# Electropolishing of an illuminated n-Si disc in fluoride: the Koutecký–Levich law

## Problem

An n-type silicon disc of radius $r_d$ = 2.5 mm lies flush in an insulating plane that rotates about the axis of the disc with angular speed $\omega$. It faces a large volume of aqueous fluoride solution with bulk HF concentration $c$ = 50 mol/m³ at 300 K. The disc is held at a fixed anodic potential in the electropolishing regime. It absorbs light of vacuum wavelength $\lambda$ = 650 nm at a power per area $P$ = 200 mW/cm². Three made-up readings of the steady current density $j$, each good to ±0.05 mA/cm², are given:

| Reading $n$ | $\omega_n$ (rad/s) | $j_n$ (mA/cm²) |
|---|---|---|
| 1 | 25 | 9.3 |
| 2 | 100 | 14.4 |
| 3 | 400 | 19.9 |

I assume three round model parameters: a kinematic viscosity $\nu$ = 0.01 cm²/s for the solution, an atom density $N$ = 5 × 10²² cm⁻³ for the solid, and a yield of up to $\eta$ = 0.8 holes delivered to the surface per absorbed photon. For the band gap of silicon I take the compiled value $E_g$ = 1.12 eV at 300 K (listed by Wing, 2021). The liquid moves in the von Kármán flow, whose dimensionless wall slope, defined in step 2, is given as $a$ = 0.51023. Whatever I calculate from the readings and the assumed parameters belongs to this model.

My premises are these:

1. Each dissolved Si atom takes four holes and six HF molecules, and no other reaction carries current. Anodic current counts as positive.
2. The hole supply is ample, meaning that the arrival of holes does not limit the surface reaction. HF is consumed at the molar rate per area $J=kc_s$, where $c_s$ is its concentration at the surface. At the given potential the rate constant $k$ is independent of $\omega$ and $c_s$.
3. The fluoride is a single neutral, dilute species, HF, with a constant diffusion coefficient $D$. It takes part in no reaction within the solution.
4. The flow is steady, laminar and incompressible, with constant $\nu$ and no slip. For the transport problem the surface is flat, uniformly reactive, fixed in height and unbounded, so the rim of the disc is left out.

**(a)** Derive $j(\omega)$ for a large Schmidt number $\mathrm{Sc}=\nu/D$.

**(b)** Find $k$ and $D$ from readings 1 and 3, and test the law against reading 2.

**(c)** Find the surface concentration, the diffusion-layer thickness and the polishing rate at each speed. Find the speed at which transport and reaction limit the current equally, and the time needed to remove $d$ = 2 µm at $\omega_2$.

**(d)** Check the hole budget, the large-Sc expansion and the premise of a fixed surface.

## Solution

### 1. From fluoride flux to current

I write the dissolution as an oxidation followed by removal of the oxide:

$$\mathrm{Si+2\,H_2O+4\,h^+\rightarrow SiO_2+4\,H^+},$$

$$\mathrm{SiO_2+6\,HF\rightarrow SiF_6^{2-}+2\,H^++2\,H_2O}.$$

In the steady state the amount of oxide on the surface is constant, so both steps run at the same rate and add up to

$$\mathrm{Si+6\,HF+4\,h^+\rightarrow SiF_6^{2-}+6\,H^+}.$$

Each side carries four positive charges. A molar HF flux $J$ towards the surface dissolves $J/6$ moles of silicon per area and time, and each mole of silicon passes the charge $4F$, with $F$ the Faraday constant. Hence

$$j=\frac46\,FJ. \tag{1}$$

With $J$ in mol cm⁻² s⁻¹ and $F$ in C/mol, $j$ comes out in A/cm². My $k$ counts HF molecules consumed and has the unit cm/s.

### 2. The flow near the disc

I use cylindrical coordinates $(r,\varphi,z)$, with $z$ pointing from the surface into the liquid, and the scaled height $\zeta=z\sqrt{\omega/\nu}$. The von Kármán flow has the form

$$v_r=r\omega\,U(\zeta),\qquad v_\varphi=r\omega\,V(\zeta),\qquad v_z=\sqrt{\nu\omega}\;W(\zeta),$$

with a pressure independent of $r$. The continuity equation and the radial and azimuthal Navier–Stokes equations become

$$W'=-2U,\qquad U''=U^2-V^2+WU',\qquad V''=2UV+WV'.$$

At the wall $U=W=0$ and $V=1$. Far away $U$ and $V$ vanish and $W$ tends to a negative constant, which describes the inflow towards the disc. The given wall slope is $a=U'(0)$.

At $\zeta=0$ the radial equation gives $U''(0)=-1$, so $U=a\zeta-\zeta^2/2+O(\zeta^3)$. Integrating the continuity equation from the wall, I get

$$W=-a\zeta^2+\frac{\zeta^3}{3}+O(\zeta^4). \tag{2}$$

### 3. Transport of HF

Neither $v_z$ nor the boundary conditions on the concentration $C$ contain $r$ or $\varphi$, so I look for a solution $C(z)$. The radial and azimuthal convection terms then vanish, and a neutral species has no migration term. The steady balance is

$$D\,\frac{d^2C}{dz^2}=v_z\,\frac{dC}{dz},\qquad C(0)=c_s,\qquad C(\infty)=c.$$

In the scaled height this reads $C''=\mathrm{Sc}\,W\,C'$. One integration gives

$$C'(\zeta)=C'(0)\exp\left[\mathrm{Sc}\int_0^\zeta W(s)\,ds\right],$$

and a second one gives $c-c_s=C'(0)\,\Lambda$, where

$$\Lambda=\int_0^\infty\exp\left[\mathrm{Sc}\int_0^\zeta W(s)\,ds\right]d\zeta. \tag{3}$$

Since $v_z=0$ at the wall, the flux into the surface is the diffusive flux $D\,dC/dz$ at $z=0$:

$$J=m\,(c-c_s),\qquad m=\frac{D}{\delta},\qquad \delta=\Lambda\sqrt{\frac{\nu}{\omega}}. \tag{4}$$

These relations define the diffusion-layer thickness $\delta$ and the mass-transfer coefficient $m$.

For large Sc the integrand of (3) decays at small $\zeta$, so I keep the first term of (2); step 7 gives the effect of the second. The exponent is then $-a\,\mathrm{Sc}\,\zeta^3/3$. With $u=(a\,\mathrm{Sc}/3)^{1/3}\zeta$ and $\int_0^\infty e^{-u^3}du=\Gamma(4/3)$, the leading value of $\Lambda$ is

$$\Lambda_0=\Gamma(4/3)\left(\frac{3}{a\,\mathrm{Sc}}\right)^{1/3}.$$

Putting this into (4), I obtain

$$m=K\sqrt{\nu\omega}\;\mathrm{Sc}^{-2/3}=K\,D^{2/3}\nu^{-1/6}\omega^{1/2},\qquad K=\frac{(a/3)^{1/3}}{\Gamma(4/3)}. \tag{5}$$

The given $a$ yields $K$ = 0.620. The factor $\sqrt{\nu\omega}$ has the unit cm/s and Sc is a pure number, so $m$ is a velocity, like $k$. The speed $\omega$ enters in radians per second.

### 4. Reaction and transport in series: answer (a)

In the steady state the surface consumes what the liquid delivers, $kc_s=m(c-c_s)$. Solving for $c_s$ gives

$$c_s=\frac{m}{k+m}\,c,\qquad J=\frac{km}{k+m}\,c. \tag{6}$$

I insert $J$ into (1) and take the reciprocal. The result is the Koutecký–Levich law,

$$\boxed{\;\frac1j=\frac1{j_k}+\frac1{j_L},\qquad j_k=\frac46\,Fkc,\qquad j_L=\frac46\,F\,K\,D^{2/3}\nu^{-1/6}\omega^{1/2}\,c\;} \tag{7}$$

It holds under premises 1 to 4, with $j_L$ taken to leading order in $\mathrm{Sc}^{-1/3}$. The kinetic current density $j_k$ is the limit for $m/k\to\infty$, where $c_s\to c$. The Levich current density $j_L$ is the limit for $k/m\to\infty$, where $c_s\to0$. Both terms of the sum are positive, so $j$ lies below each of these limits. From (6) I also read off

$$\frac{c_s}{c}=\frac{j}{j_k}=1-\frac{j}{j_L}. \tag{8}$$

### 5. Evaluating the readings: answer (b)

I take $\omega_2$ as the reference speed and set $x=(\omega_2/\omega)^{1/2}$. Because $j_L\propto\omega^{1/2}$, the law (7) is a straight line in $x$:

$$\frac1j=\frac1{j_k}+\frac{x}{j_{L,2}},$$

where $j_{L,2}$ is the Levich current density at $\omega_2$. The three readings lie at $x=2$, $1$ and $1/2$. The outer two have $1/j_1$ = 107.5 cm²/A and $1/j_3$ = 50.25 cm²/A. They fix the slope and the intercept:

- $\dfrac1{j_{L,2}}=\dfrac23\left(\dfrac1{j_1}-\dfrac1{j_3}\right)$ = 38.18 cm²/A, so $j_{L,2}$ = 26.2 mA/cm².
- $\dfrac1{j_k}=\dfrac13\left(\dfrac4{j_3}-\dfrac1{j_1}\right)$ = 31.16 cm²/A, so $j_k$ = 32.1 mA/cm².

To turn current densities into velocities I need the charge that the HF in a unit volume of bulk solution can support:

$q=\tfrac46Fc$ = (4/6) × (96485 C/mol) × (5.00 × 10⁻⁵ mol/cm³) = 3.216 C/cm³.

The rate constant follows from the intercept:

$k=j_k/q$ = (0.0321 A/cm²)/(3.216 C/cm³) = **0.00998 cm/s**.

The mass-transfer coefficient at $\omega_2$ follows from the slope:

$m_2=j_{L,2}/q$ = (0.0262 A/cm²)/(3.216 C/cm³) = 0.00814 cm/s.

With $\sqrt{\nu\omega_2}$ = 1 cm/s, I invert (5):

$\mathrm{Sc}=\left(K\sqrt{\nu\omega_2}/m_2\right)^{3/2}$ = 665,

$D=\nu/\mathrm{Sc}$ = (0.01 cm²/s)/665 = **1.50 × 10⁻⁵ cm²/s**.

Reading 2 has not entered so far. At $x=1$ the line predicts

$$\frac1{j(\omega_2)}=\frac13\left(\frac1{j_1}+\frac2{j_3}\right),$$

or $j(\omega_2)$ = 14.42 mA/cm². This agrees with the reading of 14.4 mA/cm² within its stated tolerance. The prediction contains none of $\nu$, $c$ and $a$, so the test of the straight line is independent of their values.

### 6. Surface state and polishing rate: answer (c)

Removing a depth $d$ takes the charge $4eNd$ per area, with $e$ the elementary charge. The surface therefore recedes at the speed

$$v_e=\frac{j}{4eN}, \tag{9}$$

where $4eN$ = 3.20 × 10⁴ C/cm³ in the model. I calculate $j_L$ and $j$ from (7), $\delta$ from (4), $c_s/c$ from (8) and $v_e$ from (9):

| $\omega$ (rad/s) | $j_L$ (mA/cm²) | $j$ (mA/cm²) | $\delta$ (µm) | $c_s/c$ | $v_e$ (nm/s) |
|---|---|---|---|---|---|
| 25 | 13.1 | 9.30 | 36.9 | 0.290 | 2.90 |
| 100 | 26.2 | 14.4 | 18.5 | 0.449 | 4.50 |
| 400 | 52.4 | 19.9 | 9.23 | 0.620 | 6.21 |

Each fourfold increase in speed halves $\delta$ and doubles $j_L$. The current grows by less than a factor of two, because differentiating (7) gives

$$\frac{d\ln j}{d\ln\omega}=\frac12\,\frac{j}{j_L}<\frac12.$$

Transport and reaction contribute equally to $1/j$ when $j_L=j_k$, that is, at

$\omega_*=\omega_2\,(j_k/j_{L,2})^2$ = **150 rad/s**.

There $c_s=c/2$ and $j=j_k/2$. This speed lies between $\omega_2$ and $\omega_3$, so transport makes the larger contribution to $1/j$ in readings 1 and 2, and the surface reaction makes the larger one in reading 3.

How close does the current come to either of its limits? The plot shows $j(\omega)$ from (7) on logarithmic axes, together with $j_L$, $j_k$ and the three readings, for $c$ = 50 mol/m³, $\nu$ = 0.01 cm²/s and the $k$ and $D$ found in step 5. The current approaches $j_L\propto\omega^{1/2}$ at low speed and levels off towards $j_k$ = 32.1 mA/cm² at high speed, but all three readings lie in the broad bend around $\omega_*$, well below both limits.

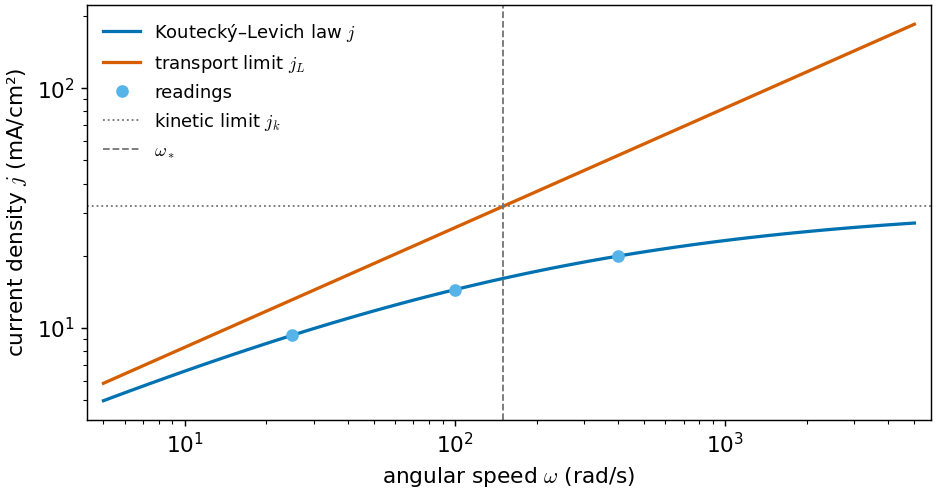

At $\omega_2$ the time needed to remove the layer is

$t=d/v_e$ = (2000 nm)/(4.50 nm/s) = **444 s**.

The disc has the area $\pi r_d^2$ = 0.196 cm², so it draws 2.83 mA and passes 1.26 C in this time.

### 7. Checks: answer (d)

**Hole budget.** The photon energy is $E_\gamma=hc_0/\lambda$ = 1.91 eV, with $h$ the Planck constant and $c_0$ the speed of light. It exceeds $E_g$, so the light can create electron–hole pairs. The largest hole current density that it can deliver in the model is

$j_{\mathrm{ph}}=\eta P/(E_\gamma/e)$ = 0.8 × (200 mW/cm²)/(1.91 V) = 83.9 mA/cm².

Premise 2 requires the demand $j$ to stay below this supply. By (7), $j<j_k$ at every speed, and $j_{\mathrm{ph}}/j_k$ = 2.61, so the requirement is met at every speed. The supply would fall to $j_k$ at an absorbed power per area of $j_kE_\gamma/(e\eta)$ = 76.5 mW/cm².

**Large-Sc expansion.** The second term of (2) adds $\mathrm{Sc}\,\zeta^4/12$ to the exponent in (3). In the variable $u$ this addition is $\tfrac1{12}(3/a)^{4/3}\mathrm{Sc}^{-1/3}u^4$. I expand the exponential to first order in it and use $\int_0^\infty u^4e^{-u^3}du=\Gamma(5/3)/3$ together with $\Gamma(4/3)=\Gamma(1/3)/3$:

$$\Lambda=\Lambda_0\left[1+\varepsilon+O(\mathrm{Sc}^{-2/3})\right],\qquad \varepsilon=\frac1{12}\left(\frac3a\right)^{4/3}\frac{\Gamma(5/3)}{\Gamma(1/3)}\,\mathrm{Sc}^{-1/3}.$$

At the Schmidt number found above, $\varepsilon$ = 3.4 %. The readings fix $m_2$, which is proportional to $D^{2/3}/(1+\varepsilon)$. To first order the correction therefore raises the inferred $D$ by $3\varepsilon/2$ = 5.1 %. The full integral (3) depends on Sc and not on $\omega$, so $m\propto\omega^{1/2}$ holds without the expansion. The straight line, its intercept, $k$, $c_s/c$ and the polishing rates are thus unchanged by this correction.

**Fixed surface.** During the diffusion time $\delta^2/D$ the surface recedes by the fraction $v_e\delta/D=v_e/m$ of the layer thickness. Combining (1), (4) and (9) with $F=N_Ae$, where $N_A$ is the Avogadro constant, I find

$$\frac{v_e}{m}=\frac{N_A\,(c-c_s)}{6N}<\frac{N_A\,c}{6N}.$$

The bound equals 1.0 × 10⁻⁴ and is independent of $\omega$. At every speed the surface of the model therefore moves by less than a thousandth of $\delta$ in one diffusion time.